Floating functions and the force on a nucleus: Hurley's condition in ten problems

Conventions

Atomic units are used: lengths in bohr, energies in hartree, forces in hartree/bohr. The nuclei are clamped point charges Z_A at positions R_A, the electrons are nonrelativistic, and wavefunctions are real. A derivative with respect to a vector means the gradient. In a uniform static field ℰ, which is zero unless stated otherwise, the Hamiltonian is

H = Σ_i (−½∇_i² − Σ_A Z_A/|r_i − R_A| + ℰ·r_i) + Σ_(i<j) 1/|r_i − r_j| + Σ_(A<B) Z_A Z_B/|R_A − R_B| − Σ_A Z_A ℰ·R_A.

A trial function Ψ is built from finitely many linearly independent basis functions χ_μ(r − P_μ), each smooth and decaying, with its derivatives, at least exponentially. The point P_μ is the centre of function μ. All other parameters, such as coefficients and exponents, are collected in c. The energy

E(R, P, c) = ⟨Ψ|H|Ψ⟩/⟨Ψ|Ψ⟩

is treated as a function of three independent sets of variables, so the nuclear positions enter through H and not through Ψ. Each parameter in c is either held at a value independent of the geometry or chosen to make E stationary. Optimized parameters are taken to be differentiable functions of the nuclear positions. A centre is called pinned if it is set equal to a nuclear position, and floating if it is chosen to make E stationary.

Problem 1. Moving a nucleus under a frozen wavefunction

Find −∂E/∂R_A at fixed P and c in terms of the electron density n(r).

Predict first: must Ψ be an eigenfunction of H for the answer to be a classical force?

Solution. With Ψ frozen, the derivative acts on H. The kinetic energy and the electron repulsion do not contain R_A. The gradient of 1/|r − R_A| with respect to R_A is (r − R_A)/|r − R_A|³, whose singularity is integrable in three dimensions for a bounded density. The sum over electrons turns the expectation value into an integral over n, and

F_A ≡ −∂E/∂R_A = Z_A ∫ n(r) (r − R_A)/|r − R_A|³ d³r + Σ_(B≠A) Z_A Z_B (R_A − R_B)/|R_A − R_B|³ + Z_A ℰ.   (1)

This is the electrostatic force: the pull of the electron cloud, the push of the other nuclei and the force of the applied field. No eigenvalue equation was used, so (1) holds for any trial function of the stated kind.

Problem 2. Letting the wavefunction follow

On a potential energy surface P and c change with the geometry. Find the total derivative −dE/dR_A, first for pinned and then for floating centres.

Predict first: the chain rule produces terms from c and terms from P. Which of them survive?

Solution. For one Cartesian component X of R_A,

dE/dX = ∂E/∂X + Σ_k (∂E/∂c_k)(dc_k/dX) + Σ_μ (∂E/∂P_μ)·(dP_μ/dX).

Every term of the first sum is zero: an optimized parameter has ∂E/∂c_k = 0, and a fixed one has dc_k/dX = 0. A pinned centre moves one to one with its own nucleus and stays at rest when another nucleus moves. For pinned centres, therefore,

−dE/dR_A = F_A − Π_A,   Π_A = Σ_(μ on A) ∂E/∂P_μ.   (2)

The quantity Π_A is the Pulay term, defined here as a contribution to the energy gradient.

Stop and predict: what must be done to the centres to remove the second sum, however they move with the nuclei?

They must be treated like the other optimized parameters. Detaching them from the nuclei and making E stationary gives Hurley's floating-function condition:

if ∂E/∂P_μ = 0 for all μ, then −dE/dR_A = F_A for all A.   (3)

The derivatives dP_μ/dX need not be known, because each is multiplied by zero.

A sum rule follows. At zero field, a common translation of all nuclei and all centres leaves E unchanged, so Σ_A ∂E/∂R_A + Σ_μ ∂E/∂P_μ = 0, or

Σ_A F_A = Σ_μ ∂E/∂P_μ.

With floating centres the electrostatic forces on the nuclei of an isolated molecule add up to zero. With pinned centres they add up to the sum of the Pulay terms.

Problem 3. The centre derivative of a self-consistent state

Let Ψ be a closed-shell Hartree–Fock determinant with orthonormal canonical orbitals φ_i = Σ_μ C_μi χ_μ, orbital energies ε_i, Fock operator f and occupation ν = 2. A one-electron state is included by taking ν = 1 and f = H. Express ∂E/∂P_μ through the residuals ξ_i = (f − ε_i)φ_i.

Predict first: to which functions is a residual orthogonal?

Solution. The self-consistent field (SCF) equations in the basis are

⟨χ_λ|f − ε_i|φ_i⟩ = ⟨χ_λ|ξ_i⟩ = 0 for every λ.   (4)

Each residual is thus orthogonal to the whole span of the basis.

Now change the occupied orbitals by arbitrary small amounts δφ_i. The part of δφ_i inside the occupied space multiplies the determinant by a constant and leaves E unchanged. The remaining part,

δφ_i⊥ = δφ_i − Σ_j φ_j ⟨φ_j|δφ_i⟩,

changes the energy to first order by δE = 2ν Σ_i ⟨δφ_i⊥|f|φ_i⟩, where i and j run over occupied orbitals. Since ⟨φ_j|f|φ_i⟩ = ε_i δ_ij, this equals 2ν Σ_i ⟨δφ_i|ξ_i⟩. Shifting one centre at fixed coefficients changes φ_i by C_μi times the change of χ_μ, so

∂E/∂P_μ = 2ν Σ_i C_μi ⟨∂χ_μ/∂P_μ|ξ_i⟩.   (5)

Stop and predict: what does (4) do to (5) if ∂χ_μ/∂P_μ is a linear combination of basis functions?

Every overlap in (5) is then zero. A function whose centre derivative lies in the span of the basis contributes nothing to the Pulay term of an SCF state, even when it is pinned. If this held for every function, the whole Pulay term would vanish.

Problem 4. Can a finite basis contain all its centre derivatives?

Decide whether the span of finitely many square-integrable functions can contain the centre derivative of each of its members.

Predict first: start from an s Gaussian and keep adding derivatives. Does the process stop?

Solution. For g = exp(−a|r − P|²), with exponent a > 0,

∂g/∂P_z = 2a(z − P_z) g,   ∂²g/∂P_z² = [4a²(z − P_z)² − 2a] g.

The first derivative is a p function, and the second contains a d function. Each further derivative raises the degree of the polynomial, so the process does not stop.

For a general basis, note that ∂χ_μ/∂P_μz = −∂χ_μ/∂z. If the span contained all these derivatives, ∂/∂z would map a finite-dimensional space into itself. It would then have an eigenfunction among the complex linear combinations of the basis. Such an eigenfunction has the form u(x, y) exp(kz), which is not square-integrable for any complex k. This contradicts the premise, so no finite basis is closed under differentiation.

The two ways of removing a term from (2) are therefore distinct. Adding the derivatives of a set of functions removes the terms of that set, but the added functions bring terms of their own. Floating makes the weighted sum in (5) vanish for every function of a finite basis, without requiring any derivative to lie in the span.

Problem 5. One Gaussian and one nucleus

Take one electron in the normalized 1s Gaussian

g = (2a/π)^(3/4) exp(−a|r − P|²),

centred at a signed distance d along z from a nucleus of charge Z. Find the energy, and minimize it with respect to d and a.

Predict first: does the attraction between cloud and nucleus diverge or vanish as d → 0?

Solution. The kinetic energy is ½∫|∇g|² d³r = 3a/2, wherever the centre lies. The density g² is a spherical cloud of unit weight. Integration over a sphere of radius d about its centre gives the enclosed fraction

Q(d) = erf(√(2a) d) − 2√(2a/π) d exp(−2ad²).

By Gauss's law a unit positive charge distributed in this way has the field G and the potential U given by

G(d) = Q(d)/d²,   U(d) = erf(√(2a) d)/d,   G = −dU/dd.   (6)

The same formulas serve for negative d, with U even and G odd. Expanding the error function gives

U(d) = 2√(2a/π) − ½κd² + O(d⁴),   G(d) = κd + O(d³),   κ = (8a/3)√(2a/π).   (7)

The attraction vanishes linearly at d = 0, like the force of a spring with constant Zκ. The energy is

E = 3a/2 − Z U(d).

Since G has the sign of d, the potential U is largest at d = 0, and the floating centre settles on the nucleus. There E = 3a/2 − 2Z√(2a/π). Setting ∂E/∂a = 3/2 − Z√(2/(πa)) to zero gives

a_opt = 8Z²/(9π),   E = −4Z²/(3π).   (8)

For Z = 1 these are a_opt = 0.283 bohr⁻² and E = -0.4244 hartree.

Problem 6. The same atom in a weak field

Apply a weak field ℰ along z. Compare the electrostatic force on the nucleus with the slope of the energy, for a pinned and for a floating Gaussian. Then find the polarizability α, defined as the induced dipole moment per unit field in the limit ℰ → 0.

Predict first: the atom has net charge Z − 1. Which calculation puts the force (Z − 1)ℰ on the nucleus?

Solution. With the nucleus at z = X and the centre at z = X + d,

E = 3a/2 − Z U(d) + ℰd − (Z − 1)ℰX.

The optimal d and a do not depend on X, so −dE/dX = (Z − 1)ℰ in both calculations. From (1) and (6), the electrostatic force is

F = Z G(d) + Zℰ.

For the pinned function d = 0, so F = Zℰ. The Pulay term is Π = ∂E/∂d = ℰ, and F − Π = (Z − 1)ℰ, as (2) requires. For a neutral hydrogen atom the pinned density leaves a force ℰ on the nucleus, although the energy is independent of the atom's position.

For the floating function, take the local minimum that goes over into d = 0 as the field is switched off. Its condition is

∂E/∂d = Z G(d) + ℰ = 0.

The cloud moves until its pull on the nucleus is −ℰ. Then F = (Z − 1)ℰ, which is (3) for this atom.

Stop and predict: does reoptimizing the exponent in the field change the displacement to first order?

It does not. At X = 0 the energy is unchanged when ℰ and d are both reversed, so the optimal exponent is even in the field: a = a_opt + O(ℰ²). By (7), d = −ℰ/(Zκ) to first order. The induced dipole moment is −d, so α = 1/(Zκ). At a = a_opt one has √(2a/π) = 4Z/(3π), hence

Zκ = Z · (8/3) · 8Z²/(9π) · 4Z/(3π) = 256Z⁴/(81π²),

α = 81π²/(256Z⁴).   (9)

For Z = 1 the floating Gaussian has α = 3.12 atomic units. The pinned Gaussian stays spherical about the nucleus and has α = 0.

Problem 7. A derivative function in place of floating

Pin the Gaussian again, fix its exponent at any value a, and add the pinned, normalized function g₁ = 2√a z g, with z measured from the nucleus. Since ∂g/∂P_z = √a g₁, the basis now contains the centre derivative of g along the field. Find the Pulay term to first order in ℰ.

Predict first: in view of Problem 4, is it zero for every a?

Solution. Put the nucleus at the origin and define w = (2Z/3)√(2a/π). At zero field, Gaussian integration gives

⟨g|H|g⟩ = 3a/2 − 3w,   ⟨g₁|H|g₁⟩ = 5a/2 − 2w,

and parity makes the off-diagonal element zero. The gap between the two levels is a + w. The field couples them through ⟨g|z|g₁⟩ = 1/(2√a). First-order perturbation theory gives the state g + c₁g₁ with

c₁ = −ℰ/[2√a (a + w)].

To this order the state is a Gaussian displaced by

d = c₁/√a = −ℰ/[2a(a + w)].

Because Zκ = 4aw, the electrostatic force is F = Zℰ + 4awd. Translating the whole atom still gives −dE/dX = (Z − 1)ℰ. Equation (2) then yields

Π = F + dE/dX = ℰ + 4awd = ℰ (a − w)/(a + w).   (10)

By Problem 3 the function g contributes nothing, so this term belongs to g₁, whose own derivative is missing from the basis. It vanishes when a = w, and solving that equation gives a = 8Z²/(9π) = a_opt. At this exponent d = −ℰ/(4a_opt²), and the polarizability 1/(4a_opt²) equals (9). The enlarged pinned basis thus reproduces the first-order displacement of the floating function at the optimal exponent, whereas floating satisfies (3) at any fixed exponent.

Problem 8. Two 1s orbitals for H₂⁺

Place protons at z = ±b, so that the bond length is R = 2b. Place two 1s Gaussians g₊ and g₋ with a common fixed exponent a on the axis at z = ±p, with p > 0. For their normalized sum ψ, find the energy, the electrostatic force on the right-hand proton, and ∂E/∂p.

Predict first: how many spherical clouds make up the density?

Solution. Completing the square shows that g₊g₋ = S g₀², where g₀ is the same Gaussian centred at the midpoint and

S = exp(−2ap²)

is the overlap integral. Hence

ψ = (g₊ + g₋)/√[2(1 + S)],   n = (g₊² + g₋² + 2S g₀²)/[2(1 + S)].

There are three clouds. Seen from the right-hand proton they lie to the left by b − p, b + p and b, and each has the potential and field (6).

The diagonal kinetic integrals are 3a/2, and the off-diagonal one is ½∫∇g₊·∇g₋ d³r = S(3a/2 − 2a²p²). The two protons have equal attraction energies by symmetry. Adding their mutual repulsion gives

E = 3a/2 − 2a²p²S/(1 + S) − [U(b − p) + U(b + p) + 2S U(b)]/(1 + S) + 1/R.   (11)

The electrostatic force on the right-hand proton, counted positive outward, is

F = 1/R² − [G(b − p) + G(b + p) + 2S G(b)]/[2(1 + S)].   (12)

Differentiating (11) at fixed p confirms that F = −∂E/∂R = −½ ∂E/∂b. For the centre derivative use ∂S/∂p = −4apS:

∂E/∂p = −4a²pS/(1 + S) + 8a³p³S/(1 + S)² − [G(b − p) − G(b + p)]/(1 + S) − 4apS [U(b − p) + U(b + p) − 2U(b)]/(1 + S)².   (13)

Stop and predict: two centres have six coordinates. Is the single equation ∂E/∂p = 0 enough for (3)?

It is. Axial symmetry makes the four transverse derivatives zero. A common shift of both centres along the axis changes sign under reflection in the midplane, while E does not, so E is stationary with respect to that shift. The same argument applies to a difference between the two coefficients, so ψ also satisfies (4). The coordinate p is the one that remains.

Problem 9. H₂⁺ with pinned orbitals

Set p = b. Show that the electrostatic force (12) is repulsive for every bond length and every exponent. Then compare it with the slope of the energy for an assumed model exponent a = 0.4 bohr⁻².

Predict first: if the force (12) is repulsive everywhere, can the energy still have a minimum?

Solution. The cloud centred on the proton exerts no force on it, since G(0) = 0. Writing G = Q/d² in the other two terms gives

2(1 + S)R²F = 2 + 2S − Q(R) − 8S Q(b).

Let s = 2ab², so that S = exp(−s). As a function of s, the enclosed fraction Q(b) starts from zero and has the slope 2√(s/π) exp(−s). This slope is largest at s = ½, where it equals √(2/(πe)) = 0.484, which is less than ½. Therefore Q(b) < s/2. In addition Q(R) < 1, because it is a fraction of a unit cloud. Together these bounds give

2(1 + S)R²F > 1 + 2S − 4sS = S [exp(s) + 2 − 4s].

The bracket is smallest at s = ln 4, where it equals 6 − 4 ln 4 = 0.455. It is positive, so F > 0 for all R and a. The pinned density does not balance the repulsion of the protons at any distance.

The slope of the energy includes the Pulay term. The two centres contribute equally to ∂E/∂p, so (2) becomes

−dE/dR = F − Π,   Π = ½ ∂E/∂p at p = b.

At R = 2 bohr, equations (11) to (13), with U(0) = 2√(2a/π), give

E = -0.5290 hartree,
F = 0.0662 hartree/bohr,
Π = 0.0482 hartree/bohr,
−dE/dR = 0.0180 hartree/bohr.

The pinned energy has a minimum where F = Π. Solving this equation numerically gives R = 2.113 bohr and E = -0.5300 hartree. At that minimum the electrostatic force is still 0.0504 hartree/bohr outward, and the Pulay term cancels it.

Problem 10. H₂⁺ with floating orbitals

Keep the same exponent and release the centres. At R = 2 bohr, find p and check (3). Then find the equilibrium bond length and the balance of forces on a proton.

Predict first: use the sign of Π in Problem 9 to decide whether the centres move into the bond or out of it.

Solution. At p = b the derivative ∂E/∂p = 2Π is positive, so the energy falls when p decreases. The centres move into the bond. Setting (13) to zero and solving numerically gives a minimum at p = 0.842 bohr, so each centre lies 0.158 bohr inside its proton. The energy is -0.5362 hartree, which is 0.0072 hartree below the pinned value.

The two sides of (3) can now be computed separately. The electrostatic force follows from (12) at this p. The slope follows from a central difference of (11) between the bond lengths R ± 0.001 bohr, with p optimized anew at each. The results are

F = 0.0195 hartree/bohr,
−dE/dR = 0.0195 hartree/bohr.

They agree, with no Pulay term added.

Stop and predict: at the minimum of the floating energy curve, what must the pulls of the three clouds add up to?

By (3), dE/dR = 0 now means F = 0, so they must add up to 1/R². Solving ∂E/∂p = 0 and dE/dR = 0 together gives a minimum at

R = 2.137 bohr,   b − p = 0.154 bohr,   E = -0.5374 hartree.

This energy lies 0.1282 hartree below 3a/2 − 2√(2a/π), the energy of a separated proton and a one-Gaussian atom with the same exponent. The inward pulls in (12) at this geometry, in hartree/bohr, are

near cloud, G(b − p)/[2(1 + S)]: 0.0271
midpoint cloud, S G(b)/(1 + S): 0.1160
far cloud, G(b + p)/[2(1 + S)]: 0.0758

Their sum is 0.2189, and the repulsion of the protons is 1/R² = 0.2189. Compared with pinned orbitals at the same bond length, floating has given the near cloud an inward pull where it had none, and has raised the weight S/(1 + S) of the midpoint cloud. In this model of H₂⁺ the minimum of the energy and the zero of the electrostatic force lie at the same bond length, as Hurley's condition requires.

The electrostatic force F and the slope −dE/dR disagree for pinned orbitals and coincide for floating ones, as the plot against bond length shows for the fixed exponent a = 0.4 bohr⁻². The pinned F stays repulsive and lies above the pinned −dE/dR by the Pulay term Π, so it misses the energy minimum at R = 2.113 bohr. The two floating curves fall on one line, which crosses zero at the equilibrium bond length R = 2.137 bohr.

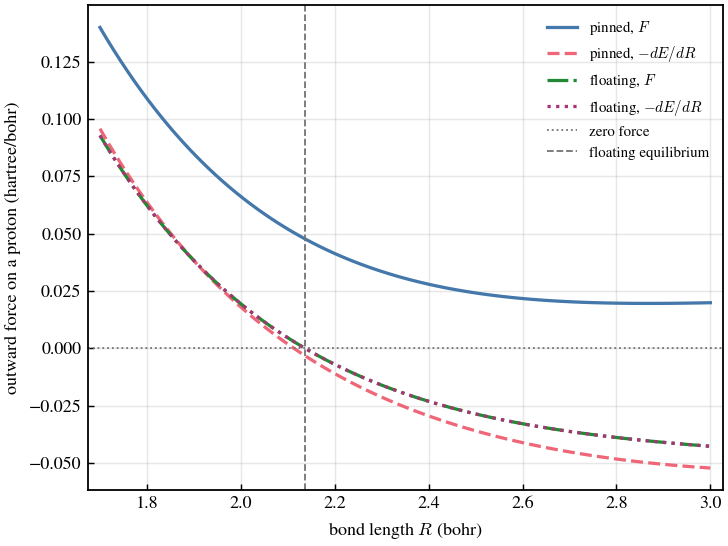

